Popov–Fedotov imaginary chemical potential for spins

1. Statement

Units are such that ħ = k_B = 1. The temperature T > 0 is then an energy, and β = 1/T. A finite number N of sites j each carry a spin S, either S = 1/2 on all sites or S = 1 on all sites, and d = 2S + 1. For S = 1/2 the d × d spin matrices s^α (α = x, y, z) are half the Pauli matrices. For S = 1 they are taken in the Cartesian basis, (s^α)_pq = −i ε_αpq with ε the Levi-Civita symbol, so that they are antisymmetric. In both cases they are traceless. The Hamiltonian H is Hermitian and is a polynomial in the spin components. Its partition function is Z_spin = tr exp(−βH), where tr runs over spin states.

Give each site d fermion modes f_jp with the canonical anticommutation relations, and define

S_j^α = Σ_pq f†_jp (s^α)_pq f_jq,   n_j = Σ_p f†_jp f_jp,   N_f = Σ_j n_j.   (1)

For any matrices X and Y one has [f†Xf, f†Yf] = f†[X, Y]f. The operators S_j^α therefore obey the spin commutation relations and commute with every n_j. Let H_f be the operator obtained by inserting (1) into the polynomial H, factor by factor. With Tr the trace over the whole fermion Fock space, free of any constraint, define

Ξ = Tr exp[−β(H_f − μN_f)] = Tr[λ^(N_f) exp(−βH_f)],   λ = exp(βμ).   (2)

The Popov–Fedotov result is that an imaginary chemical potential μ turns Ξ into the spin partition function, up to a known factor:

S = 1/2:   μ = −iπT/2,   Z_spin = i^N Ξ,   ω_n = 2πT(n + 1/4);   (3)

S = 1:   μ = −iπT/3,   Z_spin = (i/√3)^N Ξ,   ω_n = 2πT(n + 1/3).   (4)

Here n runs over all integers. The ω_n are the Matsubara frequencies of the fermions once μ has been absorbed into their boundary condition in imaginary time. A free level of energy E then has the propagator 1/(iω_n − E).

Both lines are cases of one statement. Put c = λ for S = 1/2 and c = λ + λ² for S = 1. Then

Ξ = c^N Z_spin   whenever   1 + λ^d = 0.   (5)

With μ as in (3) or (4), thermal averages and imaginary-time correlation functions of the spins equal those computed with the fermionic weight λ^(N_f) exp(−βH_f)/Ξ. If Ξ/Z_spin is to be a nonzero constant independent of H, these values of μ are unique up to complex conjugation and the addition of integer multiples of 2πiT.

For a bipartite Heisenberg antiferromagnet in which the exchange constants of the bonds at each site add up to J₀, sums over the frequencies ω_n give the mean-field Néel temperature T_N = S(S + 1)J₀/3.

Section 2 proves (3) and (4) by decomposing the Fock space. Section 3 proves them again from a coherent-state path integral. Section 4 lists the premises of each route, and Section 5 derives T_N.

2. First derivation: sectors of the Fock space

Every n_j commutes with H_f, so the trace (2) is a sum over sectors with fixed occupations n_1, …, n_N. A sector carries the weight λ^(n_1) ⋯ λ^(n_N). The operators S_j^α are even in the fermions, so each acts on the states of its own site without a sign from other sites. It is thus enough to find how they act at each occupation of one site, and the site index is dropped for this purpose.

Empty and full site. The empty state |0⟩ is annihilated by every f_q, so S^α|0⟩ = 0. On the full state |F⟩, which holds d fermions, the terms of (1) with p ≠ q vanish by the Pauli principle. The terms with p = q add up to tr s^α = 0. Hence S^α|F⟩ = 0 as well. Call a site in either of these two states inert.

One fermion. The anticommutation relations give [S^α, f†_q] = Σ_p (s^α)_pq f†_p. Applied to the empty state, this yields

S^α f†_q|0⟩ = Σ_p (s^α)_pq f†_p|0⟩.   (6)

On the d states with one fermion, S^α acts as the matrix s^α. For S = 1/2 this completes the list of the four states of a site.

Two fermions, S = 1. The three remaining states are the one-hole states f_q|F⟩, which are orthonormal. The commutator is now [S^α, f_q] = −Σ_p (s^α)_qp f_p. Since S^α|F⟩ = 0 and s^α is antisymmetric,

S^α f_q|F⟩ = Σ_p (s^α)_pq f_p|F⟩.   (7)

This has the form of (6). The doubly occupied site is a second copy of the spin 1, with the weight λ² in place of λ. Call a site active if it carries the spin S, which means occupation 1 for S = 1/2 and occupation 1 or 2 for S = 1.

Sum over sectors. Let A be the set of active sites of a sector and |A| their number. In that sector H_f acts as the polynomial H with all spins outside A set to zero. Let Z_A be the partition function of this reduced Hamiltonian on the spins in A. It does not depend on whether a given inert site is empty or full. By (6) and (7) it also does not depend on which copy of the spin an active site holds. The weights can therefore be summed site by site at fixed A. Each inert site gives 1 + λ^d and each active site gives c, so that for any λ

Ξ = Σ_A c^|A| (1 + λ^d)^(N − |A|) Z_A.   (8)

When 1 + λ^d = 0, every term with an inert site vanishes. The remaining term has all sites active and Z_A = Z_spin, which proves (5).

For S = 1/2, μ = −iπT/2 gives λ = −i. The empty state has weight 1 and the doubly occupied state has weight −1, so they cancel, and 1/c = i. For S = 1, μ = −iπT/3 gives λ = exp(−iπ/3) and λ³ = −1, so the empty state cancels the triply occupied one. In this case

c = exp(−iπ/3) + exp(−2iπ/3) = −i√3,

and 1/c = i/√3. These are the prefactors in (3) and (4).

The argument is unchanged if exp(−βH_f) is replaced by any product of polynomials in the spins and exponentials of such polynomials. The factor c^N then cancels between that trace and Ξ, which proves the statement on averages and correlation functions.

Uniqueness. For one site with H = −hS^z, equation (8) reads Ξ = 1 + λ^d + cZ_spin. Since Z_spin varies with h, a constant ratio Ξ/Z_spin requires 1 + λ^d = 0. For d = 2 the roots are λ = ±i. For d = 3 they are exp(±iπ/3) and −1, and the last is excluded because it gives c = 0. Each λ fixes μ up to an integer multiple of 2πiT.

Frequencies. For one mode f put f(τ) = exp(τH_f) f exp(−τH_f), and let ⟨…⟩ denote the average with the weight λ^(N_f) exp(−βH_f)/Ξ. Define the propagator

G(τ) = −⟨f(τ) f†⟩ for 0 < τ < β,   G(τ) = ⟨f† f(τ)⟩ for −β < τ < 0.

Take 0 < τ < β. The cyclic property of the trace and the relation f λ^(N_f) = λ λ^(N_f) f give

Ξ G(τ − β) = Tr[exp(−βH_f) f(τ) λ^(N_f) f†] = −λ Ξ G(τ).

An expansion G(τ) = T Σ_n exp(−iω_n τ) G(iω_n) must therefore use frequencies with exp(−iω_n β) = −1/λ. For λ = exp(−iπ/d) the solutions are

ω_n = 2πT(n + a),   a = 1/2 − 1/(2d).   (9)

This is a = 1/4 for S = 1/2 and a = 1/3 for S = 1.

If the mode enters H_f as a free level E f†f, then G(τ) = −exp(−Eτ)/[1 + λ exp(−βE)] for 0 < τ < β. Using exp(iω_n β) = −λ, one finds

G(iω_n) = ∫₀^β dτ exp(iω_n τ) G(τ) = 1/(iω_n − E).   (10)

This completes the first proof of (3) and (4).

Example. Two spins 1/2 with H = J S_1·S_2 have a singlet at −3J/4 and a triplet at J/4, so Z_spin = exp(3βJ/4) + 3 exp(−βJ/4). The Fock space has 16 states. The 12 states with an inert site have zero energy, and (8) becomes

Ξ = λ² Z_spin + 4λ(1 + λ²) + (1 + λ²)².

At βJ = 1 the spin partition function is 4.453. The Fock trace at μ = 0 is larger by 12 and equals 16.45. At λ = −i it is −4.453, and the factor i² restores Z_spin.

3. Second derivation: the coherent-state determinant

This route reduces the interacting problem to independent sites in time-dependent source fields, and evaluates each site as a Gaussian Grassmann integral.

Sources. Exchanging two spin components of one site in a product leaves a commutator term of lower degree. By induction on the degree, the commutation relations rewrite any polynomial as a sum of products that are fully symmetrised on each site. The matrices s^α and the operators (1) obey the same relations, so H and H_f have the same symmetrised form. Symmetrised products are the derivatives of exp(b·S) with respect to the components of a source vector b, taken at b = 0. One polynomial P therefore serves for both operators:

H = P(∂/∂b) exp(Σ_j b_j·s_j) at b = 0,
H_f = P(∂/∂b) exp(Σ_j b_j·S_j) at b = 0.

Divide β into M slices of width δ = β/M. For finite matrices, exp(−βH) is the limit of (1 − δH)^M as M → ∞, and the same holds for H_f. Give slice l its own sources b_jl. Let D_M be the linear operation that applies Π_l [1 − δP(∂/∂b_l)] and then sets all sources to zero. Before D_M acts the sites are uncoupled, so the traces factorise:

Z_spin = lim D_M Π_j tr U_j,   Ξ = lim D_M Π_j Q_j.   (11)

With the site index dropped, the two kinds of factor are

U = exp(b_M·s) ⋯ exp(b_1·s),
Q = Tr[λ^(f†f) exp(b_M·S) ⋯ exp(b_1·S)].

U is a d × d matrix, and Q is a trace over the Fock space of one site, with f†f its number operator. It remains to compare Q with tr U for arbitrary sources.

Path integral. Let ψ and ψ̄ each have d Grassmann components, and define the coherent states |ψ⟩ = exp(Σ_p f†_p ψ_p)|0⟩. The measure is normalised so that the integral of exp(−ψ̄Xψ) is det X. The overlap, the completeness relation and the trace of an operator O that is even in the fermions are

⟨ψ|ψ′⟩ = exp(ψ̄ψ′),
1 = ∫ dψ̄ dψ exp(−ψ̄ψ) |ψ⟩⟨ψ|,
Tr O = ∫ dψ̄ dψ exp(−ψ̄ψ) ⟨ψ|O|−ψ⟩.

The operator exp(f†Xf) leaves the vacuum unchanged, and conjugation by it turns f†_q into Σ_p f†_p (e^X)_pq. It therefore maps |ψ′⟩ to |e^X ψ′⟩, and

⟨ψ|exp(f†Xf)|ψ′⟩ = exp(ψ̄ e^X ψ′).

The number operator commutes with the spin operators, so the factor λ^(f†f) can be shared equally among the slices. Slice l is then described by the matrix u_l = exp(δμ) exp(b_l·s). Inserting the completeness relation between the slices gives

Q = ∫ Π_l dψ̄_l dψ_l exp[−Σ_l ψ̄_l (ψ_l − u_l ψ_(l−1))],   ψ_0 = −ψ_M,   (12)

where l runs from 1 to M.

The integral is the determinant of a matrix of M × M blocks. This matrix has unit blocks on the diagonal, the blocks −u_2, …, −u_M just below it, and the block +u_1 in the upper right corner. Add u_2 times the first block row to the second, then u_3 times the new second row to the third, and continue to the last row. These operations preserve the determinant and leave a block triangular matrix. Its diagonal blocks are unit matrices except for the last, which is 1 + u_M ⋯ u_1. Since exp(Mδμ) = λ,

Q = det(1 + λU).   (13)

Expansion of the determinant. Each factor of U has the determinant exp(tr b_l·s) = 1, so det U = 1. For a 2 × 2 matrix, det(1 + λU) = 1 + λ tr U + λ² det U. Hence

S = 1/2:   Q = 1 + λ² + λ tr U.   (14)

For a 3 × 3 matrix, the coefficient of λ² is the sum of the products of pairs of eigenvalues, which is det U · tr U⁻¹. For S = 1 each b_l·s is antisymmetric, so its exponential is a complex orthogonal matrix, and so is the product U. The inverse of U is then its transpose, and tr U⁻¹ = tr U. Hence

S = 1:   Q = 1 + λ³ + (λ + λ²) tr U.   (15)

In both cases Q = 1 + λ^d + c tr U. The first two terms contain no source, and they cancel when 1 + λ^d = 0. At μ = −iπT/2, equation (14) gives Q = −i tr U. At μ = −iπT/3, equation (15) gives Q = −i√3 tr U.

It follows that Π_j Q_j = c^N Π_j tr U_j for all values of the sources. Applying D_M preserves this equality at every M, and the limit in (11) gives Ξ = c^N Z_spin with the prefactors of (3) and (4). A spin observable at a given imaginary time is inserted as one more source factor, with its own derivatives. The equality of the correlation functions follows in the same way.

Frequencies. In (12) substitute ψ_l = exp(μlδ) χ_l and ψ̄_l = exp(−μlδ) χ̄_l. The Jacobians of the two substitutions cancel. The chemical potential drops out of every term of the exponent and reappears in the boundary condition,

χ_M = −χ_0/λ.

A mode χ_l ∝ exp(−iωlδ) meets this condition if exp(−iωβ) = −1/λ. With λ = exp(−iπ/d) this means ωβ = 2πn + π − π/d. The frequencies are 2πT(n + 1/4) for d = 2 and 2πT(n + 1/3) for d = 3.

For a free level of energy E, the exponent contains χ̄_l [χ_l − exp(−δE) χ_(l−1)]. On a mode of frequency ω_n this kernel has the eigenvalue 1 − exp[δ(iω_n − E)]. Divided by δ, the eigenvalue tends to −(iω_n − E) as δ → 0 at fixed n. The propagator −⟨χχ̄⟩ is minus the inverse of the kernel, which is 1/(iω_n − E). This completes the second proof.

4. What each route assumes

Common premises. Both routes take a finite number of sites, a temperature T > 0 and traceless spin matrices. Both require that the fermions enter the Hamiltonian and the observables through the spin operators (1). Neither uses the geometry of the lattice or the sign, range or strength of the couplings.

The condition on the Hamiltonian is needed. On a single site with S = 1/2, an added term V f†_1 f_1 f†_2 f_2 vanishes on the two spin states. It nevertheless changes the sum of the empty and full weights to 1 + λ² exp(−βV), which is nonzero at λ = −i for real V ≠ 0.

In both routes the quantity held fixed is λ, while μ is proportional to T. The internal energy is therefore −∂ ln Ξ/∂β at fixed λ.

The first route. It rests on the conservation of each n_j and on the action of the spin operators at each occupation. The empty and full states must both have zero spin, and all other occupations must carry the spin S. The frequencies follow from the cyclic property of the trace. No time slicing and no Grassmann variables enter. The route gives (8) for arbitrary λ, and so identifies the states that cancel.

The second route. It rests on the spin commutation relations, which give H and H_f the same source representation, and on the rules of Grassmann integration. It takes the limit M → ∞ at finite N. Its input about the spin is a pair of matrix properties: det U = 1 for both spins, and tr U⁻¹ = tr U for S = 1. It does not classify states by occupation. It shows that the cancellation holds on each site for each history of the sources, real or complex. The cancellation thus survives any weighted average over such fields, and it holds in a single static field.

The restriction to S = 1/2 and S = 1. Equation (13) holds for any d, so it can be applied to S = 3/2 with four fermion modes. Take U = exp(b s^z) and w = exp(b), so that tr U = w^(3/2) + w^(1/2) + w^(−1/2) + w^(−3/2). Multiplying out the four factors of the determinant gives

Q = 1 + λ⁴ + (λ + λ³) tr U + λ²(w² + w + 2 + w⁻¹ + w⁻²).

The power w² does not occur in tr U, and its coefficient λ² cannot vanish. For S = 3/2, no single chemical potential makes Q proportional to tr U in the representation (1).

5. Mean-field Néel temperature of a layered antiferromagnet

The model is an antiferromagnetic oxide idealised as a stack of square planes of spins, with the sites of adjacent planes directly above one another. Each nearest-neighbour bond is counted once. It contributes J S_j·S_j′ within a plane and J⊥ S_j·S_j′ between planes, with J and J⊥ positive. The lattice is bipartite, and J₀ = 4J + 2J⊥.

The mean-field premise is that each spin sees its neighbours through their averages, taken as ⟨S^z⟩ = +m on one sublattice and −m on the other. A site of the first sublattice then has the Hamiltonian −hS^z with h = J₀m. In the eigenbasis of s^z its fermions are free levels of energy −σh, with σ = −S, …, S.

The occupation of a level is G(τ) in the limit τ → 0 from below. For both spins, the levels that contribute to m are σ = ±S. The difference of their propagators (10) is absolutely summable, so τ can be set to zero in the sum:

m = ST Σ_n [1/(iω_n + Sh) − 1/(iω_n − Sh)] = 2S²hT Σ_n 1/(ω_n² + S²h²).

The partial-fraction expansion of the cotangent gives

Σ_n 1/[(n + a)² + y²] = (π/y) sinh(2πy)/[cosh(2πy) − cos(2πa)].

With y = Sh/(2πT) this yields

m = S sinh x/[cosh x − cos(2πa)],   x = βSh.   (16)

For S = 1/2 and a = 1/4, equation (16) is m = (1/2) tanh(βh/2). For S = 1 and a = 1/3 it is m = 2 sinh(βh)/[1 + 2 cosh(βh)]. These equal the averages of S^z taken directly over the two or three spin states.

Put g = −cos(2πa), which lies between 0 and 1 for 1/4 ≤ a ≤ 1/2. The second derivative of sinh x/(cosh x + g) is

sinh x (g² − 2 − g cosh x)/(cosh x + g)³,

which is negative for x > 0. The right side of (16), with h = J₀m, is thus a bounded concave function of m ≥ 0 that starts at zero. A solution m > 0 exists if and only if its initial slope βS²J₀/(1 + g) exceeds 1. The Néel temperature is therefore

T_N = S²J₀/[1 − cos(2πa)].   (17)

This gives T_N = J₀/4 for S = 1/2 and T_N = 2J₀/3 for S = 1. Both equal S(S + 1)J₀/3, as stated in Section 1.

The part played by the imaginary chemical potential follows from setting μ = 0 for S = 1/2. Then λ = 1 and a = 1/2, so (16) becomes m = (1/2) tanh(βh/4) and (17) becomes J₀/8. The transition temperature is halved because, at h = 0, the two inert states hold half of the weight of each site and do not respond to the field.

For numerical values take the assumed model parameters J = 100 meV and J⊥ = 5 meV, so that J₀ = 410 meV. Temperatures are converted to kelvin by dividing by k_B. Equation (17) and the self-consistent solution of (16) give:

S = 1/2, μ = −iπT/2:   T_N = 1190 K, and m = 0.384 at 900 K.

S = 1, μ = −iπT/3:   T_N = 3170 K, and m = 0.995 at 900 K.

S = 1/2, μ = 0:   the transition lies at 595 K, and m = 0 at 900 K.

The first two lines are the mean-field results of the spin model with the assumed couplings. The third is the mean-field result of the fermion model in which the empty and doubly occupied states are left uncancelled.

Both S = 1/2 curves saturate at m = 1/2, but the one with μ = 0 falls to zero at 595 K, half the 1190 K reached with μ = −iπT/2, while the order for S = 1 persists up to 3170 K. The curves are the self-consistent solutions of (16) against temperature at fixed J₀ = 410 meV. At the marked 900 K the spin-1/2 model is still ordered, whereas the fermion model with uncancelled inert states is not.

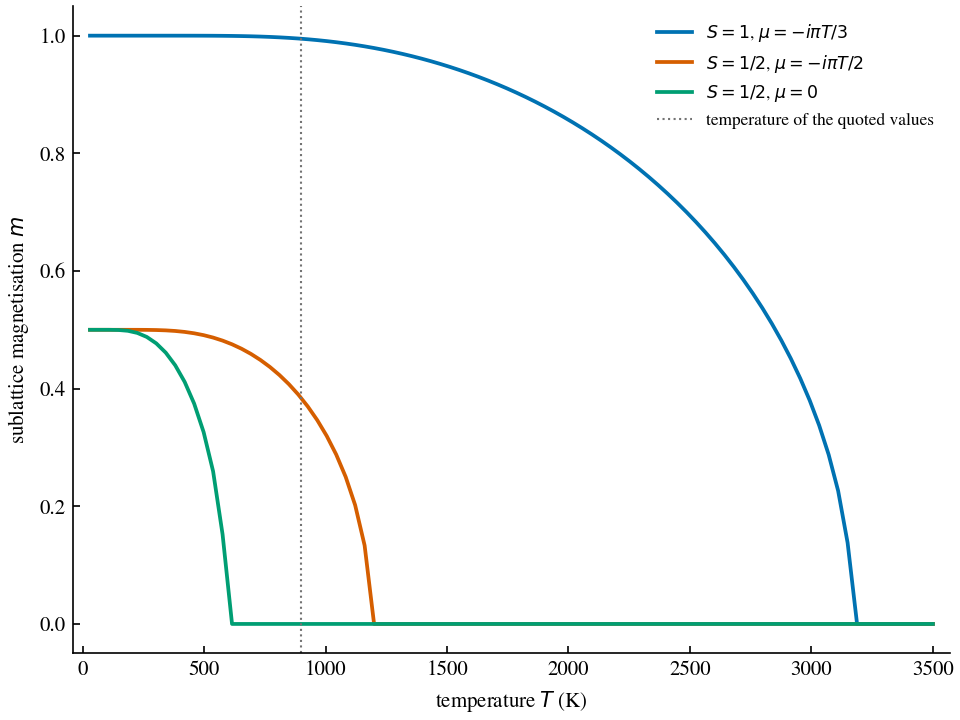

